\section*{Hertz contact of elastic spheres}

\subsection*{1. Premises and conventions}

Two spheres of radii $R_1$, $R_2$ are pressed together by a force $P$ along the line of centres. A flat plate is the case $R_2\to\infty$.

\begin{itemize}
\item Each body is homogeneous, isotropic and linearly elastic, with Young's modulus $E_i$ and Poisson ratio $\nu_i$. Strains are small.
\item The contact is frictionless and non-adhesive: the surfaces exchange a normal pressure $p\ge 0$ and no shear traction.
\item The contact radius $a$ is small compared with $R_1$ and $R_2$. Near the contact each sphere is replaced by its osculating paraboloid, and its elastic response by that of a half-space.
\item The gap is evaluated at the undeformed lateral position of the surface points.
\end{itemize}

Signs: $p>0$ is compression; the surface displacement $u_i>0$ points into body $i$; $\delta>0$ is the approach of points deep inside the two bodies. The distance from the contact axis is $r$.

\subsection*{2. The gap}

A sphere of radius $R_i$ recedes from its tangent plane by
\begin{equation}
R_i-\sqrt{R_i^2-r^2}=\frac{r^2}{2R_i}+\frac{r^4}{8R_i^3}+\dots
\label{profile}
\end{equation}
Keep the first term. Before loading, the separation of the two surfaces is the sum of two parabolas,
\begin{equation}
\frac{r^2}{2R_1}+\frac{r^2}{2R_2}=\frac{r^2}{2R},\qquad \frac1R=\frac1{R_1}+\frac1{R_2}.
\end{equation}
The approach $\delta$ reduces the separation. The displacements of the surfaces into their own bodies increase it. With $u=u_1+u_2$ the gap is
\begin{equation}
g(r)=\frac{r^2}{2R}-\delta+u(r).
\label{gap}
\end{equation}
Bodies cannot interpenetrate, and pressure acts where they touch. The contact problem is therefore
\begin{equation}
g\ge0,\qquad p\ge0,\qquad p\,g=0 .
\label{signorini}
\end{equation}
The contact radius is not prescribed; it follows from these conditions.

\subsection*{3. Response of a half-space}

Drop the body index. Let the half-space occupy $z>0$, and load its surface with the pressure wave $q\cos kx$, $k>0$, without shear. Nothing depends on $y$, so the state is plane strain. Take the Airy stress function
\begin{equation}
\Phi=\frac{q}{k^2}(1+kz)\,e^{-kz}\cos kx ,
\end{equation}
which is biharmonic and decays with depth. Its stresses are
\begin{align}
\sigma_{zz}&=\partial_x^2\Phi=-q(1+kz)e^{-kz}\cos kx,\\
\sigma_{xx}&=\partial_z^2\Phi=-q(1-kz)e^{-kz}\cos kx,\\
\sigma_{xz}&=-\partial_x\partial_z\Phi=-q\,kz\,e^{-kz}\sin kx .
\end{align}
At $z=0$ they give $\sigma_{zz}=-q\cos kx$ and $\sigma_{xz}=0$, as required.

Plane strain means $\sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz})$. Hooke's law then reads
\begin{equation}
\varepsilon_{zz}=\frac{(1-\nu^2)\sigma_{zz}-\nu(1+\nu)\sigma_{xx}}{E}.
\end{equation}
The displacement vanishes at great depth, so its surface value is minus the integral of $\varepsilon_{zz}$ over depth. The two integrals needed are
\begin{equation}
\int_0^\infty(1+kz)e^{-kz}dz=\frac2k,\qquad \int_0^\infty(1-kz)e^{-kz}dz=0 .
\end{equation}
Hence
\begin{equation}
u(x)=\frac{2(1-\nu^2)}{E\,k}\,q\cos kx .
\label{wave}
\end{equation}

A general pressure of bounded support is a superposition of such waves in all directions of the surface. By linearity and isotropy, the two-dimensional Fourier transforms obey $\hat u=2(1-\nu^2)\hat p/(Ek)$. To return to real space, use
\begin{equation}
\int\frac{e^{-i\mathbf k\cdot\mathbf s}}{s}\,d^2s
=2\pi\lim_{\eta\to0^+}\int_0^\infty e^{-\eta s}J_0(ks)\,ds
=\lim_{\eta\to0^+}\frac{2\pi}{\sqrt{k^2+\eta^2}}=\frac{2\pi}{k}.
\end{equation}
A product of transforms is the transform of a convolution, so
\begin{equation}
u(\mathbf r)=\frac{1-\nu^2}{\pi E}\int\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r' .
\end{equation}
This is Boussinesq's surface displacement.

The same pressure acts on both bodies. Adding their displacements gives
\begin{equation}
u(\mathbf r)=\frac{1}{\pi E^*}\int\frac{p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r',\qquad
\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.
\label{response}
\end{equation}
Body $i$ contributes the fraction $E^*(1-\nu_i^2)/E_i$ of $u$ at every point.

\subsection*{4. Displacement under a semi-ellipsoidal pressure}

Inside the contact, \eqref{gap} requires $u$ to be a constant minus a multiple of $r^2$. Try
\begin{equation}
p(r)=p_0\sqrt{1-r^2/a^2}\quad(r\le a),\qquad p=0\quad(r>a).
\label{trial}
\end{equation}

Place polar coordinates at the field point, which lies at distance $r$ from the axis. Draw lines through it at angle $\varphi$ to the radial direction, $-\pi/2<\varphi<\pi/2$, and let $s$ run along each line with either sign. This covers the plane once. The area element $|s|\,ds\,d\varphi$ cancels the denominator $|s|$ in \eqref{response}. The squared distance of a source point from the axis is
\begin{equation}
r^2+s^2+2rs\cos\varphi=(s+r\cos\varphi)^2+r^2\sin^2\varphi .
\end{equation}
With $c^2=a^2-r^2\sin^2\varphi$, the integral along one line is the area of a half-disc of radius $c$:
\begin{equation}
\frac{p_0}{a}\int\sqrt{c^2-(s+r\cos\varphi)^2}\,ds=\frac{\pi p_0}{2a}\,c^2 .
\label{chord}
\end{equation}

\textbf{Inside, $r\le a$.} Every line crosses the disc, so
\begin{equation}
u(r)=\frac{p_0}{2aE^*}\int_{-\pi/2}^{\pi/2}(a^2-r^2\sin^2\varphi)\,d\varphi
=\frac{\pi p_0}{4aE^*}(2a^2-r^2).
\label{inside}
\end{equation}
This has the required parabolic form.

\textbf{Outside, $r>a$.} A line crosses the disc if $|\sin\varphi|<a/r$. With $\varphi_0=\arcsin(a/r)$,
\begin{align}
u(r)&=\frac{p_0}{2aE^*}\int_{-\varphi_0}^{\varphi_0}(a^2-r^2\sin^2\varphi)\,d\varphi\nonumber\\
&=\frac{p_0}{2aE^*}\left[(2a^2-r^2)\arcsin\frac ar+a\sqrt{r^2-a^2}\right].
\label{outside}
\end{align}

\subsection*{5. Fixing the constants}

Set $g=0$ for $r\le a$ and insert \eqref{inside} in \eqref{gap}:
\begin{equation}
\frac{r^2}{2R}-\delta+\frac{\pi p_0}{4aE^*}(2a^2-r^2)=0 .
\end{equation}
This must hold for every $r\le a$. The coefficient of $r^2$ and the constant term give
\begin{equation}
p_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{\pi p_0a}{2E^*}=\frac{a^2}{R}.
\label{match}
\end{equation}
The load is the integral of the pressure,
\begin{equation}
P=\int_0^a p_0\sqrt{1-\frac{r^2}{a^2}}\;2\pi r\,dr=\frac{2\pi}{3}a^2p_0 .
\label{load}
\end{equation}
Therefore $p_0=3P/(2\pi a^2)$, which is $3/2$ of the mean pressure $P/(\pi a^2)$. Eliminating $p_0$ between \eqref{match} and \eqref{load} yields
\begin{equation}
P=\frac{4E^*a^3}{3R},\qquad a^3=\frac{3PR}{4E^*}.
\label{radius}
\end{equation}

\subsection*{6. The conditions outside the contact}

The pressure \eqref{trial} is non-negative, and the gap vanishes where $p>0$. It remains to show that the surfaces do not overlap for $r>a$.

By \eqref{match}, $p_0/(2aE^*)=1/(\pi R)$. The parabola $\delta-r^2/(2R)$ equals $1/(\pi R)$ times the integral in \eqref{inside} over the full range of angles, for any $r$. Subtract it from \eqref{outside}:
\begin{equation}
g(r)=\frac{1}{\pi R}\int_{\varphi_0<|\varphi|<\pi/2}(r^2\sin^2\varphi-a^2)\,d\varphi>0\qquad(r>a).
\end{equation}
The integrand is positive because $|\sin\varphi|>a/r$ on this range. All conditions \eqref{signorini} hold.

The distance $r$ from the contact axis, in units of $a$, is the variable against which the pressure $p/p_0$, the total surface displacement $u/\delta$ and the gap $g/\delta$ are plotted; in this scaling the curves are the same for every $R$, $E^*$ and $P$. The pressure falls to zero at $r=a$, and the gap opens only beyond this edge. The displacement is half the approach at the edge and continues outside the contact.

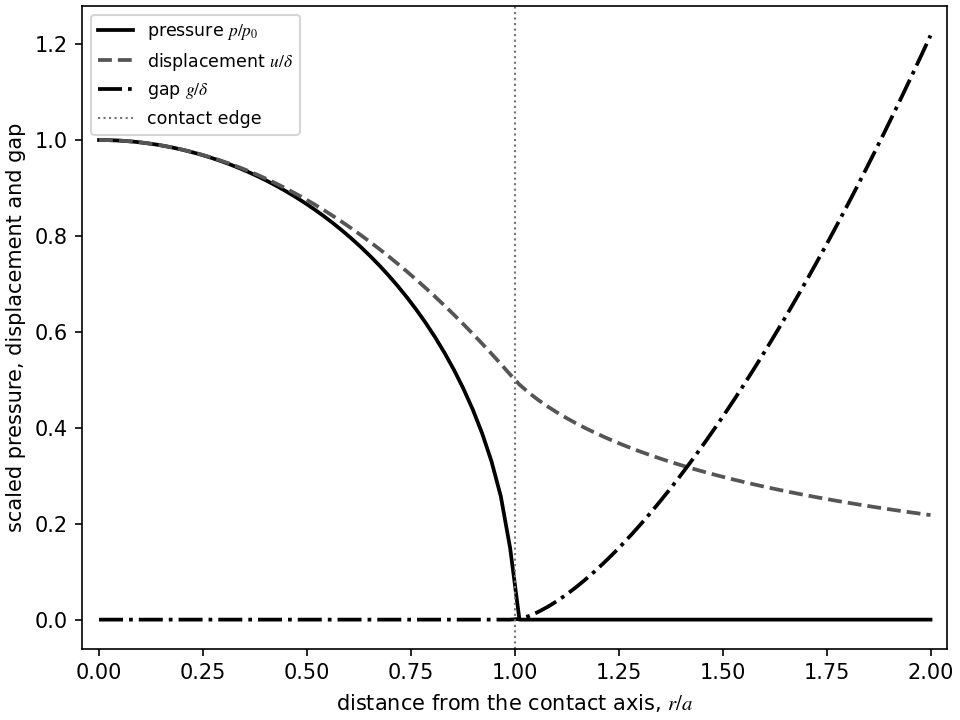

Far from the contact, the square bracket in \eqref{outside} tends to $4a^3/(3r)$. Then $u\to4a^3/(3\pi Rr)=P/(\pi E^*r)$, the displacement of a point force $P$, as \eqref{response} demands.

\subsection*{7. Uniqueness}

The form \eqref{trial} was a trial. To show that no other pressure works, let $(p,u,g)$ and $(p',u',g')$ be two solutions with the same $\delta$, both with pressures of bounded support and finite elastic energy. Equation \eqref{gap} gives $u-u'=g-g'$. Since $pg=p'g'=0$,
\begin{equation}
\int(p-p')(u-u')\,d^2r=-\int(p\,g'+p'g)\,d^2r\le0 .
\end{equation}
Parseval's theorem and the transform of \eqref{response} give for the same integral
\begin{equation}
\int(p-p')(u-u')\,d^2r=\frac{1}{4\pi^2}\int\frac{2}{E^*k}\,|\hat p-\hat p'|^2\,d^2k\ge0 .
\end{equation}
Both statements hold together if the integral is zero. This forces $\hat p=\hat p'$, hence $p=p'$. So each $\delta>0$ has one solution, the one found above.

For $\delta\le0$ the pressure $p=0$ satisfies \eqref{signorini}, and by the same argument it is the solution. A load $P>0$ therefore requires $\delta>0$. Since $P$ increases strictly with $\delta$, as Section 8 shows, prescribing $P$ also determines the contact.

\subsection*{8. Force law, stiffness and energy}

Substitute $a=\sqrt{R\delta}$ in \eqref{radius}:
\begin{equation}
P=\frac43E^*\sqrt R\,\delta^{3/2}.
\label{force}
\end{equation}
The normal stiffness is the derivative at fixed $R$ and $E^*$,
\begin{equation}
\frac{dP}{d\delta}=2E^*\sqrt{R\delta}=2E^*a .
\label{stiffness}
\end{equation}
The contact stiffens under load because its radius grows: $a\propto P^{1/3}$, so $dP/d\delta\propto P^{1/3}$ as well. The ratio $P/\delta=\frac43E^*a$ is a secant stiffness, and it is $2/3$ of the tangent stiffness \eqref{stiffness}.

The work done in loading from zero is
\begin{equation}
U=\int_0^\delta P\,d\delta'=\frac25P\delta .
\end{equation}
The stored energy can also be found from the final state. For a linear elastic response to the final pressure it is half the integral of $pu$. Inside the contact $u=\delta-r^2/(2R)$, and the pressure \eqref{trial} has $\int p\,r^2\,d^2r=\frac25Pa^2$. Hence
\begin{equation}
\frac12\int p\,u\,d^2r=\frac12\left(P\delta-\frac{Pa^2}{5R}\right)=\frac25P\delta .
\end{equation}
The two values agree, which checks the force law against the pressure distribution.

\subsection*{9. Result}

\begin{equation}
\label{result}
\begin{gathered}
a^3=\frac{3PR}{4E^*},\qquad \delta=\frac{a^2}{R},\qquad
p(r)=\frac{3P}{2\pi a^2}\sqrt{1-\frac{r^2}{a^2}}\quad(r\le a),\\
\frac{dP}{d\delta}=2E^*a,\qquad
\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.
\end{gathered}
\end{equation}

\subsection*{10. Illustration: sapphire sphere on a silica plate}

A sapphire sphere of radius 1 mm is pressed on a flat plate with 1 N, so $R=R_1$. The plate is a model of fused silica with assumed constants $E_2=$ 70 GPa and $\nu_2=$ 0.2.

\textbf{Sphere.} Sapphire is trigonal, while the derivation needs an isotropic body. The model sphere has the bulk modulus $K$ and shear modulus $G$ of the Voigt average. These reproduce the two traces $C_{iijj}$ and $C_{ijij}$ of the crystal's stiffness tensor. With $C_{66}=(C_{11}-C_{12})/2$,
\begin{align}
K&=\frac{C_{iijj}}{9}=\frac{2C_{11}+C_{33}+2C_{12}+4C_{13}}{9},\\
G&=\frac{C_{ijij}-3K}{10}=\frac{3C_{11}-C_{12}+C_{33}+4C_{44}-3K}{10}.
\end{align}
Compiled values are $C_{11}=$ 497.4 GPa (Liu 2023) and $C_{12}=$ 162.8, $C_{13}=$ 116, $C_{33}=$ 500.9, $C_{44}=$ 146.8 GPa (Oses 2018). They give $K=$ 254 GPa and $G=$ 166 GPa. The isotropic relations
\begin{equation}
E_1=\frac{9KG}{3K+G},\qquad \nu_1=\frac{3K-2G}{2(3K+G)}
\end{equation}
then give $E_1=$ 408 GPa and $\nu_1=$ 0.232.

\textbf{Contact.} The formulas \eqref{result} yield:

\begin{itemize}
\item contact modulus $E^*=$ 62.4 GPa;
\item contact radius $a=$ 22.9 $\mu$m;
\item approach $\delta=$ 525 nm;
\item peak pressure $p_0=$ 0.910 GPa;
\item normal stiffness $dP/d\delta=$ 2.86 mN/nm.
\end{itemize}

The ratio $a/R=$ 0.0229 is below $1/20$, in keeping with the premise of a small contact. At the contact edge the second term of \eqref{profile} is the fraction $a^2/(4R^2)=$ 1.31 × 10⁻⁴ of the first. The plate supplies the fraction $E^*(1-\nu_2^2)/E_2=$ 0.855 of the approach, so most of the deformation lies in the more compliant body. These results belong to the model with its assumed plate constants.